A contour map with two logarithmic axes can give up a material constant that is printed nowhere on it. Here that constant is the diffusivity $D$ of dissolved hydrogen, and it sits in the corners of the contours.

The map is calculated for a surface plating electroless copper. Hydrogen enters the liquid at a constant flux $J$, crosses a stagnant layer of thickness $\delta$ by diffusion, and meets hydrogen-free liquid at the outer edge. None leaves as bubbles. Each contour joins the times and thicknesses at which the surface concentration reaches $S$ times the solubility $c_{\rm sat}$ under 1 atm of hydrogen. A single plating run is a horizontal traverse from left to right.

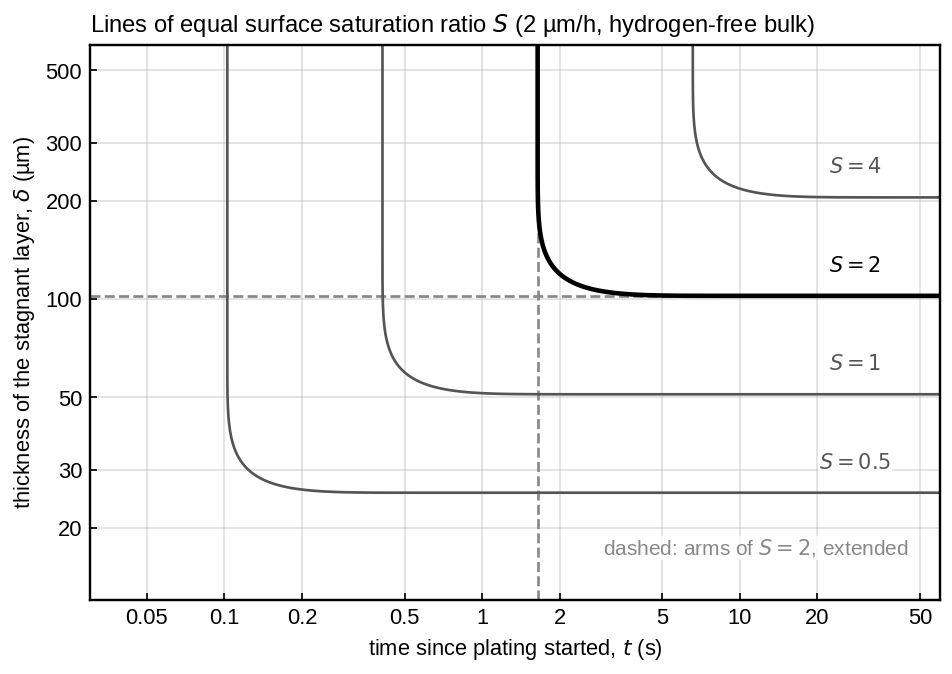

**1. Ask what each arm ignores**

On a vertical arm, the time at which $S$ is reached does not depend on $\delta$. The hydrogen has not yet felt the outer edge, so the surface behaves as if the liquid were infinitely deep:

$$S=\frac{2J}{c_{\rm sat}}\sqrt{\frac{t}{\pi D}} .$$

On a horizontal arm, time has dropped out. The profile is steady and linear, and

$$S=\frac{J\delta}{Dc_{\rm sat}} .$$

The two regimes contain $D$ in different powers. That difference makes it recoverable.

**2. Combine the arms of one contour**

Call the position of the vertical arm $t_a$ and that of the horizontal arm $\delta_a$. Both belong to the same $S$, so equating the two expressions cancels $S$, $J$ and $c_{\rm sat}$ together:

$$D=\frac{\pi\,\delta_a^2}{4\,t_a} .$$

Take the contour $S=1$. Its horizontal arm runs just above the 50 µm grid line, at about 51 µm. Its vertical arm lies between 0.2 and 0.5 s, about 0.78 of the way across. On a logarithmic axis that fraction is an exponent, so $t_a=0.2\times2.5^{0.78}\approx0.41$ s. Then

$$D=\frac{\pi\,(51\times10^{-6}\ {\rm m})^2}{4\times0.41\ {\rm s}}\approx5.0\times10^{-9}\ {\rm m^2/s}.$$

Now repeat this with the bold contour. The dashed lines carry its arms to the axes, where you can read both values. The result should agree within a few per cent. Take more care over the thickness than the time: a 2% error in $\delta_a$ becomes 4% in $D$, while the same error in $t_a$ stays 2%.

**3. Use the whole family**

Mark the point where the extended arms of each contour would cross. The four points lie on a straight line that climbs one decade in $\delta$ for every two in $t$:

$$\delta_a=\sqrt{\frac{4Dt_a}{\pi}} .$$

This line separates the parameters. Doubling $J/c_{\rm sat}$ halves every $\delta_a$ and quarters every $t_a$, so the contours slide along the line and the line stays put. Doubling $D$ doubles both coordinates, which carries each corner off the old line and onto a higher one. The height of the line therefore measures $D$ alone, and a common error in the scale of $S$ would leave it untouched.

Lay a ruler through the corners and read its height at $t=1$ s. The square of that height, times $\pi/4$ and divided by 1 s, is $D$ again, now with the reading errors of four contours averaged.

**4. Let the bend test the answer**

The arms use only the two limits. The bend between them contains the approach to the steady state, so it offers a separate estimate. Once the slowest diffusion mode dominates, a point $(t,\delta)$ on a contour obeys

$$\frac{\delta_a}{\delta}=1-\frac{8}{\pi^2}\exp\left(-\frac{\pi^2Dt}{4\delta^2}\right).$$

Follow the bold contour to the 2 s grid line. It stands there at about 120 µm, and its final level is about 0.85 of that height. Solving for $D$ gives

$$D=\frac{4\delta^2}{\pi^2t}\ln\frac{8/\pi^2}{1-0.85}\approx4.9\times10^{-9}\ {\rm m^2/s},$$

which matches the arms within reading error. In measured data, this route helps when the early arm is too fast to record. A clear disagreement between bend and arms would point to a wrong model, such as a flux that drifts or a layer still forming.

**5. See what remains locked together**

With $D$ known, either arm yields one more quantity. From the horizontal arm of $S=1$,

$$\frac{J}{c_{\rm sat}}=\frac{SD}{\delta_a}=\frac{5.0\times10^{-9}}{51\times10^{-6}}\approx9.8\times10^{-5}\ {\rm m/s}.$$

The contours can go no further, because flux and solubility enter only as this ratio. Outside knowledge has to split it. With a rough solubility of 0.80 mol/m³, the flux is $7.8\times10^{-5}$ mol m⁻² s⁻¹. Copper of molar volume 7.1 cm³/mol, growing at the 2 µm/h given above the plot, is deposited at the same molar rate. The map was thus built on one H₂ per copper atom, a chemical assumption that can be read back from the position of a horizontal line.